# Margin notes on multiwell splitting patterns

**Conventions.** $G$ wells are related by symmetry. $q(\beta)$ is the partition function of one well without tunnelling, $\beta=1/k_BT$, and $Q_0=Gq$. A kink is a least-action path in imaginary time $\tau$ that leaves one well and settles in another. Its weight per unit imaginary time is $K>0$, and $\omega$ is the vibrational frequency in a well. The premises are $\beta\hbar\omega\gg1$ and $K\ll\omega$, so that kinks are dilute and their weights multiply. Limits are taken at fixed $\beta\hbar K$.

## Note 1. Where the trace and the $1/G$ come from

**Problem.** Sum over all numbers and sequences of kinks and show that
$$\frac{Q}{Q_0}\to\frac1G\,\mathrm{Tr}\,e^{-\beta W},\qquad W_{ij}=-\hbar\sum_{\text{kinks }j\to i}K .$$

**Solution.** Put $M_{ij}=\sum_{j\to i}K$. A path with $n$ kinks at times $0<\tau_1<\dots<\tau_n<\beta\hbar$ contributes one factor $M$ per kink. The ordered times fill the volume $(\beta\hbar)^n/n!$.

The sum over intermediate wells is a matrix product. The partition function needs closed paths, so the last well equals the first, which gives $\sum_i(M^n)_{ii}=\mathrm{Tr}\,M^n$. No further factor $1/n$ appears: the times are counted from a fixed origin $\tau=0$, and a path shifted cyclically in time is a different path. Hence
$$Q=q\sum_{n=0}^\infty\frac{(\beta\hbar)^n}{n!}\,\mathrm{Tr}\,M^n=q\,\mathrm{Tr}\,e^{\beta\hbar M}.$$
Division by $Q_0=Gq$ gives the result with $W=-\hbar M$.

Reversing a kink in time leaves its weight unchanged when the potential is real and no magnetic field acts, so $W$ is symmetric and has real eigenvalues $w_k$. With $q\to e^{-\beta E_0}$, the sum reads $Q\to\sum_k e^{-\beta(E_0+w_k)}$. The $w_k$ are therefore the level shifts, and their multiplicities are the degeneracies.

## Note 2. How characters deliver eigenvalues as well as degeneracies

**Problem.** Six wells lie along $\pm x,\pm y,\pm z$. One kink of weight $K$ joins each perpendicular pair, and none joins opposite wells. Find the spectrum of $W=-\hbar K A$, where $A$ is the adjacency matrix of the octahedron, from the characters of the rotation group $O$.

**Solution.** *Degeneracies.* The character of the permutation representation is the number of wells that a rotation leaves in place: 6 for the identity, 2 for each of the three half-turns $C_2$ about the axes, 2 for each of the six quarter-turns $C_4$, and 0 for the other rotations. With 24 elements in $O$, the irreducible representation $\Gamma$ occurs
$$n_\Gamma=\tfrac14\left[\chi_\Gamma(E)+\chi_\Gamma(C_2)+2\chi_\Gamma(C_4)\right]$$
times.

*Eigenvalues.* Add the permutation matrices of the six quarter-turns. Two of them leave a given well in place, and the other four carry it to its four neighbours. So
$$\sum_{C_4}P(R)=2\cdot\mathbf 1+A .$$
A sum over a full class commutes with the group. By Schur's lemma it is a number on each irreducible representation, and taking the trace fixes that number as $6\chi_\Gamma(C_4)/d_\Gamma$, with $d_\Gamma$ the dimension. Therefore
$$a_\Gamma=\frac{6\,\chi_\Gamma(C_4)}{d_\Gamma}-2,\qquad w_\Gamma=-\hbar K a_\Gamma .$$

| $\Gamma$ | $\chi(E)$ | $\chi(C_2)$ | $\chi(C_4)$ | $n_\Gamma$ | $a_\Gamma$ | $w_\Gamma$ |
|---|---|---|---|---|---|---|
| $A_1$ | 1 | 1 | 1 | 1 | 4 | $-4\hbar K$ |
| $A_2$ | 1 | 1 | −1 | 0 | – | – |
| $E$ | 2 | 2 | 0 | 1 | −2 | $+2\hbar K$ |
| $T_1$ | 3 | −1 | 1 | 1 | 0 | $0$ |
| $T_2$ | 3 | −1 | −1 | 0 | – | – |

Inversion supplies the parity labels. The $T_1$ states are differences such as $|{+x}\rangle-|{-x}\rangle$, hence $T_{1u}$. The other two levels are even, hence $A_{1g}$ and $E_g$. The pattern is 1, 3, 2 states with gaps $4\hbar K$ and $2\hbar K$, and
$$\frac{Q}{Q_0}\to\frac{e^{4\beta\hbar K}+3+2e^{-2\beta\hbar K}}{6}.$$

## Note 3. Why opposite wells have no entry

**Problem.** A rigid rotor with direction $\mathbf n$ and moment of inertia $I$ moves in
$$V=4V_b\,(n_x^2n_y^2+n_y^2n_z^2+n_z^2n_x^2).$$
Find the least action between wells.

**Solution.** The wells are the six axis directions, where $V=0$. At zero energy the action is $\int\sqrt{2IV}\,d\alpha$, with $\alpha$ the arc length on the unit sphere. Since $n_y^2+n_z^2=1-n_x^2$,
$$\frac{V}{V_b}=4n_x^2(1-n_x^2)+4n_y^2n_z^2,\qquad |\nabla n_x^2|^2=4n_x^2(1-n_x^2),$$
with the gradient taken on the sphere. So $\sqrt{2IV}\,d\alpha\ge\sqrt{2IV_b}\,|d(n_x^2)|$.

From $+x$ to $+y$, $n_x^2$ falls from 1 to 0, which gives
$$S\ge S_0=\sqrt{2IV_b}.$$
Equality needs $n_yn_z=0$ throughout and $n_x^2$ never rising. The path then stays on one great circle through $+x$, and the quarter-arc in the plane $z=0$ is the one that reaches $+y$. Each perpendicular pair thus has one kink in each direction.

From $+x$ to $-x$, $n_x^2$ must fall to 0 and return to 1, so $S\ge2S_0$. To leading order in $e^{-S_0/\hbar}$ the entry of $W$ for opposite wells is zero.

## Note 4. The prefactor, including the sideways mode

**Problem.** Evaluate $K$ for this rotor from the one-loop formula
$$K=\sqrt{\frac{S_0}{2\pi\hbar}}\left(\frac{\det{}'L_\parallel}{\det L_0}\,\frac{\det L_\perp}{\det L_0}\right)^{-1/2}e^{-S_0/\hbar},$$
valid for $S_0\gg\hbar$. Here $L_0=-d^2/d\tau^2+\omega^2$, and the prime removes the zero eigenvalue due to time shifts.

**Solution.** Let $\varphi$ run along the arc and let $\theta$ be the angle out of its plane. Both small vibrations in a well have $\omega=\sqrt{8V_b/I}$. The kink obeys $\dot\varphi=\tfrac{\omega}{2}\sin2\varphi$, so $\sin2\varphi=\operatorname{sech}t$ with $t=\omega\tau$.

The Euclidean Lagrangian is $\tfrac I2(\dot\theta^2+\cos^2\theta\,\dot\varphi^2)+V$. Its $\theta^2$ term receives $(4-2\sin^22\varphi)V_b$ from the potential and $-V_b\sin^22\varphi$ from the kinetic energy, because the sphere is curved. Together with the second derivative of $V$ along the arc this gives
$$L_\parallel=\omega^2\left(-\frac{d^2}{dt^2}+1-2\operatorname{sech}^2t\right),\qquad L_\perp=\omega^2\left(-\frac{d^2}{dt^2}+1-\tfrac34\operatorname{sech}^2t\right).$$

By the Gel'fand–Yaglom theorem, a determinant ratio is the late amplitude of the growing solution divided by its early amplitude.

*Along the path.* Add $\omega^2z$ to both operators and put $k^2=1+z$. The solution $e^{kt}(k-\tanh t)$ gives the ratio $(k-1)/(k+1)=z/4+\dots$. The former zero eigenvalue is now $\omega^2z$. Dividing it out and letting $z\to0$ leaves $\det'L_\parallel/\det L_0=1/(4\omega^2)$.

*Across the path.* With $m=1/(1+e^{-2t})$ and the complete elliptic integrals $\mathsf K(m),\mathsf E(m)$ of parameter $m$, a solution is
$$y=\frac{(1-m)\,\mathsf K(m)-(1-2m)\,\mathsf E(m)}{\sqrt{m(1-m)}} .$$
It behaves as $\tfrac{3\pi}{4}e^{t}$ early and as $e^{t}$ late, so $\det L_\perp/\det L_0=4/(3\pi)$.

Collecting factors, $\sqrt{S_0/2\pi\hbar}\cdot2\omega\cdot\sqrt{3\pi/4}$ reduces to
$$K=\omega\sqrt{\frac{3S_0}{2\hbar}}\;e^{-S_0/\hbar}.$$

## Note 5. A model hydroxyl defect at an octahedral site

**Problem.** In a model defect, the hydrogen of an O–H group moves around a fixed oxygen at a site of octahedral symmetry, in the potential of Note 3. The assumed parameters are a bond length $r=$ 1.0 Å and a barrier $V_b=$ 0.15 eV. The hydrogen mass is 1.008 amu. Find the levels, and $Q/Q_0$ at 1 K.

**Solution.** With $I=m_{\rm H}r^2$ the action is $S_0/\hbar=$ 8.51 and the vibrational quantum is $\hbar\omega=$ 70.5 meV. Note 4 gives $\hbar K=$ 0.0510 meV. The premises can be read off from $\beta\hbar\omega=$ 819 and $K/\omega=$ 7.23 × 10⁻⁴.

| Level | States | Shift (meV) |
|---|---|---|
| $A_{1g}$ | 1 | −0.204 |
| $T_{1u}$ | 3 | 0 |
| $E_g$ | 2 | 0.102 |

At 1 K, $\beta\hbar K=$ 0.592, and Note 2 gives $Q/Q_0=$ 2.38. The share of defects in the $A_{1g}$ state is $e^{4\beta\hbar K}/(6Q/Q_0)=$ 0.747, compared with $1/6$ when $\beta\hbar K\to0$.

The $A_{1g}$ level holds nearly all defects at the lowest temperatures and loses its lead to $T_{1u}$ at 2.15 K; on further warming the shares approach $1/6$, $1/2$ and $1/3$, in proportion to the number of states. The curves give the share of defects in each level against temperature, with $r=$ 1.0 Å and $V_b=$ 0.15 eV held fixed.

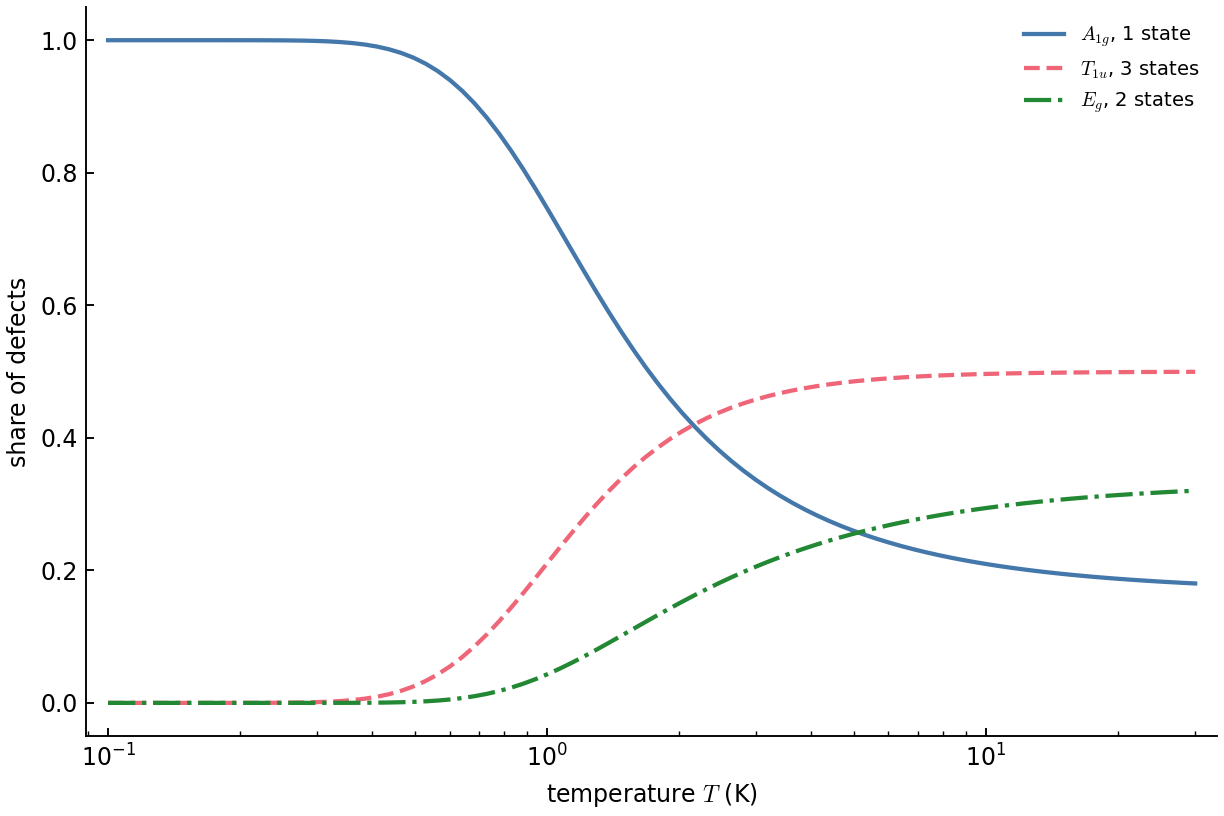

A dipole along $\mathbf n$ is odd under inversion, so it connects levels of opposite parity. The allowed lines are $A_{1g}\leftrightarrow T_{1u}$ at 0.204 meV and $T_{1u}\leftrightarrow E_g$ at 0.102 meV. Their ratio of 2 does not depend on $r$ or $V_b$: it is set by the octahedral graph, while the assumed parameters enter through $K$.